# Does a silicon atom notice its germanium neighbours?

**Student:** Fluorine-containing radicals etch a planar Si$_{1-x}$Ge$_x$ surface with $x=$ 0.3. You claim that its selectivity to silicon cannot exceed $1/(1-x)$, however fast germanium leaves. Why should slow silicon hold back fast germanium?

**Lecturer:** Because of the sequence. An atom can leave once it is exposed, and the atoms beneath it wait until it has gone. Let $k_\mathrm{Ge}$ and $k_\mathrm{Si}$ be the removal rates per exposed atom, at the same temperature and radical supply for the alloy and for pure silicon. Let $R$ be the number of atoms removed per exposed site and time, which is the etch rate in atomic layers per time. Selectivity means $S=R/k_\mathrm{Si}$, a ratio of layer rates.

**Student:** And "planar"?

**Lecturer:** The number of exposed atoms per area stays constant. In the steady state, germanium becomes exposed at the rate $xR$ and leaves at the rate $k_\mathrm{Ge}\theta_\mathrm{Ge}$, where $\theta$ is a fraction of the exposed atoms. Silicon obeys the same balance, so

$$\theta_\mathrm{Ge}=\frac{xR}{k_\mathrm{Ge}},\qquad \theta_\mathrm{Si}=\frac{(1-x)R}{k_\mathrm{Si}} .$$

The fractions add up to 1, which gives

$$S_0=\frac{1}{(1-x)+x\,r}\le\frac{1}{1-x},\qquad r=\frac{k_\mathrm{Si}}{k_\mathrm{Ge}} .$$

For our alloy the ceiling is 1.43.

**Student:** You slipped something in. You used the $k_\mathrm{Si}$ of pure silicon for a silicon atom bonded to germanium.

**Lecturer:** That is the assumption to examine: removal rates independent of composition. It enters in the balance for $\theta_\mathrm{Si}$; the $k_\mathrm{Si}$ by which $R$ is divided is that of pure silicon by definition. Let us drop it for silicon and keep the other premises.

Take a (001) surface of the diamond lattice, where each exposed atom has two back bonds to the layer below. Let the alloy be random, with each site occupied independently. Suppose each germanium atom at the end of a back bond multiplies the silicon removal rate by $f=1+\delta$. With $m$ such neighbours the rate is $k_\mathrm{Si}f^m$.

**Student:** But germanium leaves quickly, so the surface fills up with silicon. Soon there are no germanium neighbours left to help.

**Lecturer:** The back bonds point down, to atoms that are still covered. By the sequence premise those partners stay until the atom above has left, so $m$ is fixed throughout its exposure. Every atom of the crystal is exposed once, so silicon atoms arrive with the bulk probabilities

$$P_m=\binom{2}{m}x^m(1-x)^{2-m}.$$

**Student:** Then I average the rate, $k_\mathrm{Si}\sum_m P_m f^m$.

**Lecturer:** Average the waiting time instead. Each class has its own balance, $\theta_m=(1-x)P_mR/(k_\mathrm{Si}f^m)$, and it is these fractions that add up. The sum needed is

$$\sum_{m=0}^{2}P_m f^{-m}=\left(1-x+\frac{x}{f}\right)^2 ,$$

and therefore

$$S=\frac{1}{(1-x)\left(1-x+\dfrac{x}{1+\delta}\right)^2+x\,r}.$$

The reference is unchanged, because in pure silicon $m=0$.

**Student:** And the first correction?

**Lecturer:** To first order in $\delta$ the squared bracket is $1-2x\delta$. Expanding the reciprocal gives

$$S\approx S_0\left[1+2x(1-x)S_0\,\delta\right].$$

For $r\to0$ we have $(1-x)S_0\to1$, so the ceiling itself rises by the relative amount $2x\delta$.

**Student:** Put numbers in.

**Lecturer:** They belong to the model, since I assume both parameters: $r=$ 0.05 and $\delta=$ 0.1.

| Quantity | Value |
|---|---|
| $S_0$, without neighbour effect | 1.40 |
| $S$, first order in $\delta$ | 1.48 |
| $S$, full expression | 1.48 |
| Relative rise, first order | 5.87 % |
| Relative rise, full expression | 5.56 % |

The full value lies above the old ceiling of 1.43, although removal is still planar and sequential.

**Student:** So the bound is worthless. Let me choose $\delta$ and I can explain any selectivity. Say I read 10.

**Lecturer:** Try it. Both terms in the denominator of $S$ fall as $f$ and $k_\mathrm{Ge}$ grow, so let both go to infinity:

$$S\to\frac{1}{(1-x)^3}.$$

For our alloy that is 2.92, which is below your reading.

**Student:** Why does it stop there?

**Lecturer:** A silicon atom with two silicon back bonds gets no help. Such atoms make up the fraction $(1-x)^3$ of the crystal, and each still takes the mean time $1/k_\mathrm{Si}$.

**Student:** Then what does my reading prove?

**Lecturer:** That at least one premise of the extended model fails. A selectivity above $1/(1-x)$ contradicts the original set: steady state, composition-independent rates, sequential removal and a constant number of exposed atoms. A selectivity above $1/(1-x)^3$ contradicts the set that also allows help through two back bonds in a random alloy. Neither contradiction tells you which premise to give up.

Which of the two sets does a selectivity contradict at a given germanium fraction? The curves show both ceilings against $x$, each for $r\to0$ and the upper one also for $f\to\infty$, together with your supposed reading of 10 at $x=$ 0.3. A value between the curves contradicts only the original set, while one above both, like yours, contradicts the extended set too.

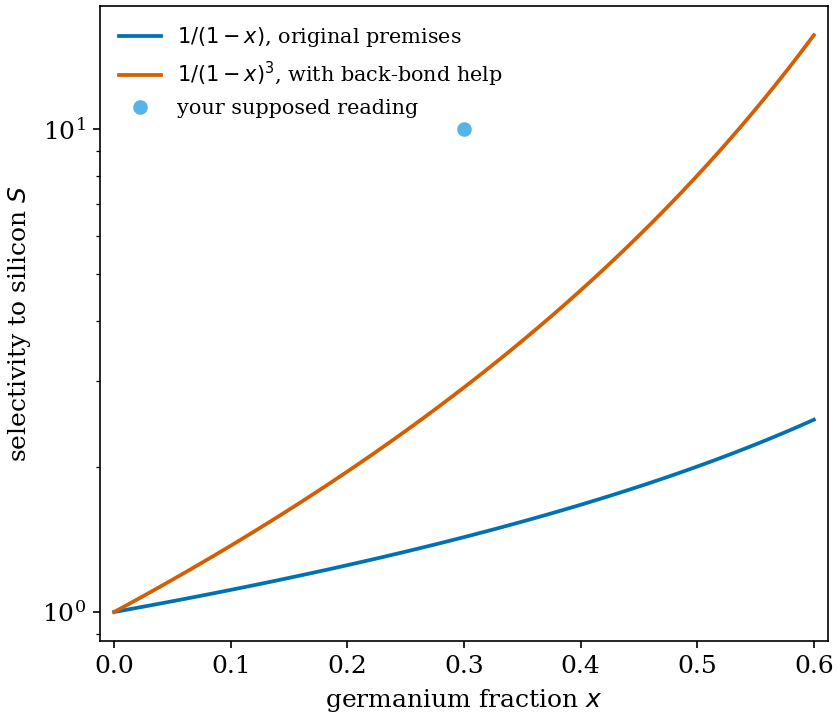

